# The two-step cascade: limits and scaling

## Model and solution

An atom prepared at $t=0$ in level $a$ emits a photon of angular frequency $\omega_1$ and passes to level $b$. It then emits a photon of angular frequency $\omega_2$ and reaches the stable level $c$. With transition frequencies $\omega_{ab}$, $\omega_{bc}$ and $\omega_{ac}=\omega_{ab}+\omega_{bc}$, define the detunings

$$x=\omega_1-\omega_{ab},\qquad y=\omega_2-\omega_{bc},\qquad s=x+y=\omega_1+\omega_2-\omega_{ac}.$$

The rates $\Gamma_a$ and $\Gamma_b$ refer to populations, and every width is a full width at half maximum in angular frequency. We write $\Sigma=\Gamma_a+\Gamma_b$ and $D=\Gamma_b-\Gamma_a$. The results rest on three premises.

1. The atom is at rest and the field starts in its vacuum. Each level is a single state, and there are no transitions besides $a\to b$ and $b\to c$.
2. The two transitions couple to distinct continua, so the photons can be told apart.
3. The couplings have rotating-wave form and the constant values $g_{a,b}=\sqrt{\Gamma_{a,b}/2\pi}$ along the whole real axis of detuning. Level shifts are included in the transition frequencies.

In the interaction picture, the amplitudes $A(t)$, $B(x,t)$ and $C(x,y,t)$ for zero, one and two photons obey

$$i\dot A=g_a\!\int\! dx\,e^{-ixt}B,\qquad i\dot B=g_ae^{ixt}A+g_b\!\int\! dy\,e^{-iyt}C,\qquad i\dot C=g_be^{iyt}B .$$

Integrate the last equation and insert it in the second. The $y$ integral gives $2\pi\delta(t-t')$, of which half lies inside the range $t'<t$, so that $\dot B=-ig_ae^{ixt}A-\Gamma_bB/2$. The same step applied to the first equation gives $A=e^{-\Gamma_at/2}$. Hence

$$B=-ig_a\int_0^t dt_1\,e^{ixt_1-\Gamma_at_1/2-\Gamma_b(t-t_1)/2}=g_a\,\frac{e^{-\Gamma_bt/2}-e^{(ix-\Gamma_a/2)t}}{x-iD/2}.\tag{1}$$

One more integration gives the final two-photon amplitude as a Fourier transform,

$$C(x,y,\infty)=-\frac1{2\pi}\iint dt_1\,dt_2\,e^{ixt_1+iyt_2}\,\psi,\qquad \psi=\sqrt{\Gamma_a\Gamma_b}\;e^{-\Gamma_at_1/2-\Gamma_b(t_2-t_1)/2},\tag{2}$$

where $\psi(t_1,t_2)$ vanishes outside $0<t_1<t_2$. Since $xt_1+yt_2=st_1+y(t_2-t_1)$, the integral factorises in $t_1$ and $t_2-t_1$:

$$C(x,y,\infty)=\frac{\sqrt{\Gamma_a\Gamma_b}/2\pi}{(\omega_1+\omega_2-\omega_{ac}+i\Gamma_a/2)(\omega_2-\omega_{bc}+i\Gamma_b/2)}.\tag{3}$$

The joint spectrum $S=|C|^2$ is a product of normalised Lorentzians,

$$S(x,y)=L_{\Gamma_a}(x+y)\,L_{\Gamma_b}(y),\qquad L_\Gamma(u)=\frac{\Gamma/2\pi}{u^2+\Gamma^2/4}.\tag{4}$$

The change from $(x,y)$ to $(s,y)$ has unit Jacobian, so $s$ and $y$ are independent random variables. **The sum frequency has width $\Gamma_a$ and the second line has width $\Gamma_b$.** The distribution of $x=s-y$ is their convolution. The Fourier transform of $L_\Gamma$ is $e^{-\Gamma|\tau|/2}$, and transforms multiply under convolution, so

$$\int S(x,y)\,dy=L_\Sigma(x).\tag{5}$$

**The first line has width $\Gamma_a+\Gamma_b$.**

The upper population is $P_a=e^{-\Gamma_at}$. Parseval's theorem applied to (1) gives the intermediate one,

$$P_b=\int|B|^2dx=\Gamma_a\int_0^t dt_1\,e^{-\Gamma_at_1-\Gamma_b(t-t_1)}=\Gamma_a\,\frac{e^{-\Gamma_at}-e^{-\Gamma_bt}}{\Gamma_b-\Gamma_a}.\tag{6}$$

It satisfies $\dot P_b=\Gamma_aP_a-\Gamma_bP_b$, and the final population is $P_c=1-P_a-P_b$.

## Dimensional analysis

Neither $\hbar$ nor the transition frequencies appear in the amplitude equations. Two rates remain. One sets the unit of time, and their ratio

$$r=\Gamma_a/\Gamma_b$$

is the single dimensionless parameter. A population is a pure number and $S$ has the dimension of time squared, so

$$P_b=f(\Gamma_bt;\,r),\qquad S=\Gamma_b^{-2}\,G(x/\Gamma_b,\,y/\Gamma_b;\,r).$$

Multiplying both rates by a common factor therefore multiplies all widths by that factor, divides all characteristic times by it, and leaves the peak population unchanged.

Exchanging the rates sends $r$ to $1/r$. The first line (5) is unchanged by this exchange, and so is the emission rate of the second photon, $\Gamma_bP_b(t)$. Neither can reveal which level is the longer lived. The second line and the sum frequency trade widths and do reveal it.

## Short, long and intermediate times

Expanding (6) for $\Sigma t\ll1$ and integrating $\dot P_c=\Gamma_bP_b$ gives

$$P_b=\Gamma_at\left(1-\frac{\Sigma t}{2}+\dots\right),\qquad P_c=\frac{\Gamma_a\Gamma_bt^2}{2}\left(1-\frac{\Sigma t}{3}+\dots\right).$$

Each step of the cascade contributes one power of $t$. The corrections reach order unity at $t\sim1/\Sigma$.

For unequal rates, let $\Gamma_<$ be the smaller one. Then (6) reads

$$P_b=\frac{\Gamma_a}{|D|}\,e^{-\Gamma_<t}\left(1-e^{-|D|t}\right).$$

For $t\gg1/|D|$ the population decays at the smaller rate, with relative correction $-e^{-|D|t}$. If $r<1$, it follows its source in the fixed ratio $P_b/P_a\to r/(1-r)$. If $r>1$, it decays at its own rate $\Gamma_b$.

A third form of (6) covers nearly equal rates:

$$P_b=\Gamma_at\,e^{-\Sigma t/2}\,\frac{\sinh(Dt/2)}{Dt/2}=\Gamma_at\,e^{-\Sigma t/2}\left(1+\frac{D^2t^2}{24}+\dots\right).$$

The singularity at $D=0$ is thus removable. For $|D|\ll\Sigma$ the two crossover times separate, and in the window $1/\Sigma\ll t\ll1/|D|$ the decay has the form $t\,e^{-\Sigma t/2}$. For very small or very large $r$ the two times merge and the window closes.

The maximum of $P_b$ occurs where $\Gamma_aP_a=\Gamma_bP_b$. Its time and height are

$$\Gamma_bt_m=\frac{\ln r}{r-1},\qquad P_{\max}=re^{-\Gamma_at_m}=r^{1/(1-r)}.\tag{7}$$

## Slow and fast upper level

**Slow upper level, $r\ll1$.** The first line has width $\Gamma_b(1+r)$, the second $\Gamma_b$, and the sum frequency $r\Gamma_b$. The spectrum concentrates on the line $x+y=0$. Put $y=s-x$ in (4) and hold $\zeta=2s/\Gamma_a$ and $\chi=2x/\Gamma_b$ fixed. Expansion in $r$ gives

$$S=L_{\Gamma_a}(s)\,L_{\Gamma_b}(x)\left[1+\frac{2r\,\zeta\chi}{1+\chi^2}+O(r^2)\right].$$

As $r\to0$ at fixed $\Gamma_b$, the spectrum tends to $\delta(x+y)L_{\Gamma_b}(x)$. Each photon is then spread over $\Gamma_b$, while their detunings cancel.

**Fast upper level, $r\gg1$.** The first line has width $\Gamma_a(1+1/r)$. At fixed $\xi=2x/\Gamma_a$ and $\eta=2y/\Gamma_b$,

$$S=L_{\Gamma_a}(x)\,L_{\Gamma_b}(y)\left[1-\frac{2\,\xi\eta}{r\,(1+\xi^2)}+O(r^{-2})\right].$$

The leading term describes two independent lines. The correction favours detunings of opposite sign.

**The crossover.** The reduced density matrix of the first photon measures the passage between these limits. Tracing (2) over $t_2$ gives, for $t,t'>0$,

$$\rho(t,t')=\int dt_2\,\psi(t,t_2)\,\psi(t',t_2)=\Gamma_a\,e^{-\Gamma_a(t+t')/2}\,e^{-\Gamma_b|t-t'|/2}.$$

The diagonal decays at the rate $\Gamma_a$ whatever $\Gamma_b$ may be. The coherence $\rho(t,t+\tau)$ falls as $e^{-\Sigma\tau/2}$ for $\tau>0$. The extra width in (5) therefore comes from a loss of coherence to the second photon, with no change in the decay of $a$. Integrating $\rho^2$ over both times gives the purity,

$$\operatorname{Tr}\rho^2=\frac{\Gamma_a}{\Gamma_a+\Gamma_b}=\frac{r}{1+r}.\tag{8}$$

The effective number of Schmidt modes, defined as $K=1/\operatorname{Tr}\rho^2$, is $1+1/r$. It diverges for $r\to0$ and tends to the product-state value 1 for $r\to\infty$. The crossover lies at $r=1$, where $K=2$ and each level supplies half of the width of the first line.

## Small and large detuning

The first line has the expansions

$$L_\Sigma(x)=\frac{2}{\pi\Sigma}\left(1-\frac{4x^2}{\Sigma^2}+\dots\right),\qquad L_\Sigma(x)=\frac{\Sigma}{2\pi x^2}\left(1-\frac{\Sigma^2}{4x^2}+\dots\right)$$

in its core and in its wings. The leading terms cross at $|x|=\Sigma/2$.

Selecting a value of $y$ leaves the first photon with the distribution $L_{\Gamma_a}(x+y)$, centred at $x=-y$. This selection narrows the first line by the factor $\Sigma/\Gamma_a$, which equals $K$.

Selecting $x$ instead leaves the second photon with the distribution $S(x,y)/L_\Sigma(x)$. At $x=0$ this is a product of two concentric Lorentzians. Its width $w$ obeys $(w^2+\Gamma_a^2)(w^2+\Gamma_b^2)=2\Gamma_a^2\Gamma_b^2$, whence

$$\frac{w^2}{\Gamma_b^2}=\frac{\sqrt{1+6r^2+r^4}-1-r^2}{2}.\tag{9}$$

For $|x|\gg\Sigma$ the distribution has two peaks. Near $y=0$ the first factor of (4) may be replaced by $L_{\Gamma_a}(x)$, which gives a peak of width $\Gamma_b$ and limiting weight $\Gamma_a/\Sigma$. Near $y=-x$ the second factor may be replaced by $L_{\Gamma_b}(x)$, which gives a peak of width $\Gamma_a$ and limiting weight $\Gamma_b/\Sigma$. In the wings, the addition of widths is thus an addition of two probabilities: the detuning of the first photon either appears in the sum frequency or is compensated by the second photon.

For equal rates $\Gamma$ the onset of splitting follows from the substitution $y=v-x/2$. The denominator of (4) becomes

$$v^4+\tfrac12(\Gamma^2-x^2)\,v^2+\tfrac1{16}(x^2+\Gamma^2)^2,$$

so the single peak divides in two at $|x|=\Gamma$.

The plot below shows the widths of the two lines and of the sum frequency, together with the selected width $w$ from (9), as functions of $r$ at fixed $\Gamma_b$. The first line follows the larger of the two rates and $w$ the smaller, with both changing regime near $r=1$. Selecting the first photon at line centre thus narrows the second line almost to the width of the sum frequency for $r\ll1$, but leaves it nearly unchanged for $r\gg1$, where the photons become independent.

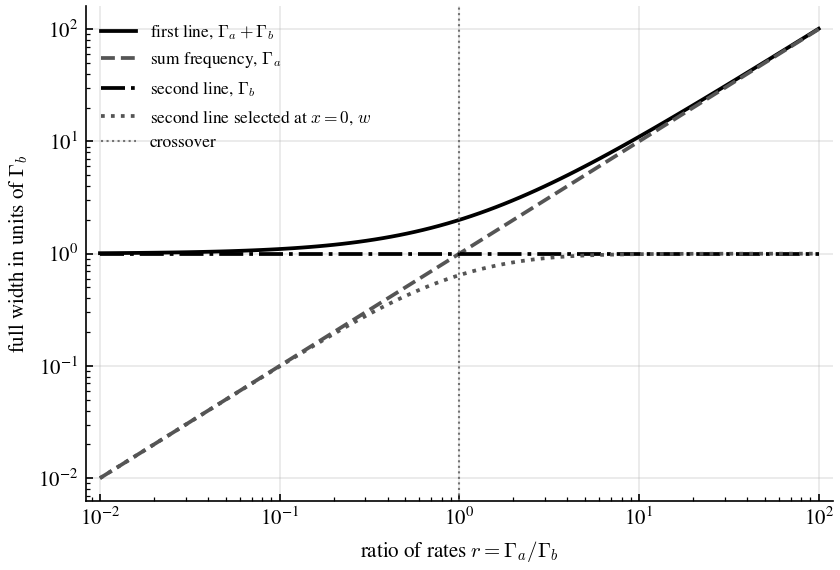

Expanding (7), (8) and (9) gives the following leading terms and first corrections, with $\epsilon=r-1$.

| Quantity | $r\ll1$ | $\lvert\epsilon\rvert\ll1$ | $r\gg1$ |
|---|---|---|---|
| $\Gamma_bt_m$ | $(1+r)\ln(1/r)$ | $1-\epsilon/2$ | $(1+1/r)(\ln r)/r$ |
| $P_{\max}$ | $r(1+r\ln r)$ | $e^{-1}(1+\epsilon/2)$ | $1-(\ln r)/r$ |
| $\operatorname{Tr}\rho^2$ | $r(1-r)$ | $\tfrac12(1+\epsilon/2)$ | $1-1/r$ |
| $w/\Gamma_b$ | $r(1-r^2)$ | $\sqrt{\sqrt2-1}\,(1+\epsilon/2)$ | $1-1/r^2$ |

## Thermal motion

Now replace the atom at rest by atoms of mass $M$ with a Maxwell distribution at temperature $T$. Each keeps its velocity $\mathbf v$ throughout the cascade, so the model contains neither collisions nor recoil. The photons are collected along fixed directions, with wave vectors $\mathbf k_1$ and $\mathbf k_2$ evaluated at the line centres.

To first order in the velocity, $\omega_j$ shifts by $\mathbf k_j\cdot\mathbf v$. Each Lorentzian is therefore convolved with a Gaussian of variance $\sigma^2=q^2k_BT/M$. Here $q=k_1$ for the first line, $q=k_2$ for the second, and $q=|\mathbf k_1+\mathbf k_2|$ for the sum frequency. The Gaussian width $\sqrt{8\ln2}\,\sigma$ equals the natural width $\Gamma$ of the distribution in question at

$$T_\times=\frac{M\Gamma^2}{8\ln2\;k_Bq^2}.\tag{10}$$

Motion thus adds one dimensionless parameter to each distribution, $z^2=\Gamma^2/8\sigma^2=(T_\times/T)\ln2$. The central height, relative to its value at rest, is

$$H=\frac1{\sqrt\pi}\int_{-\infty}^{\infty}\frac{e^{-u^2}\,du}{1+u^2/z^2}=\sqrt\pi\,z\,e^{z^2}\operatorname{erfc}z .\tag{11}$$

For $T\ll T_\times$, expanding the denominator gives $H=1-1/(2z^2)+\dots$, a loss linear in $T$. For $T\gg T_\times$, expanding the closed form gives $H=\sqrt\pi\,z\,(1-2z/\sqrt\pi+\dots)$, which falls as $T^{-1/2}$.

If the photon directions depart from antiparallel by an angle $\varphi$, the sum frequency has

$$q^2=(k_1-k_2)^2+4k_1k_2\sin^2(\varphi/2).$$

Its crossover temperature is highest at $\varphi=0$. For $0<|k_1-k_2|\le2\sqrt{k_1k_2}$, it drops to half that value at the angle $\varphi_\times$ given by $\sin(\varphi_\times/2)=|k_1-k_2|/(2\sqrt{k_1k_2})$.

## Numbers for a model Rb 5D–5P–5S ladder

Let $a$, $b$ and $c$ stand for 5D, 5P and 5S, each treated as one state. Take assumed lifetimes $1/\Gamma_a$ = 250 ns and $1/\Gamma_b$ = 25 ns, assumed wavelengths of 775 nm and 780 nm for the first and second photons, and a mass of 87 amu. The numbers below belong to this model.

The ratio of rates is $r$ = 0.100, on the side of the slow upper level. The crossover times are $1/\Sigma$ = 22.7 ns and $1/D$ = 27.8 ns. The intermediate population peaks at 64.0 ns with the value 0.0774, against 63.3 ns and 0.0770 from the small-$r$ expansions. At late times $P_b/P_a$ tends to 0.111.

The purity is 0.0909, corresponding to $K$ = 11. Selecting the first photon at line centre narrows the second line to $w/2\pi$ = 0.6304 MHz, against 0.6303 MHz from the expansion. Far in the wings of the first line, the second photon compensates the detuning with probability 0.909.

The table gives the natural widths, the crossover temperatures (10), and the Gaussian widths and heights (11) at $T$ = 300 K. Widths are divided by $2\pi$.

| Distribution | Natural width (MHz) | $T_\times$ (K) | Gaussian width (MHz) | $H$ |
|---|---|---|---|---|
| First line | 7.00 | 0.0556 | 514 | 0.0198 |
| Second line | 6.37 | 0.0465 | 511 | 0.0182 |
| Sum, parallel photons | 0.637 | 1.16 × 10⁻⁴ | 1030 | 9.15 × 10⁻⁴ |
| Sum, antiparallel photons | 0.637 | 11.2 | 3.30 | 0.240 |

At this temperature all four distributions lie on the Doppler side of their crossovers. For antiparallel photons, the near cancellation of $k_1$ and $k_2$ keeps the Gaussian width of the sum frequency below the natural width of either line. That Gaussian width grows by a factor $\sqrt2$ when the directions depart from antiparallel by $\varphi_\times$ = 0.00643 rad.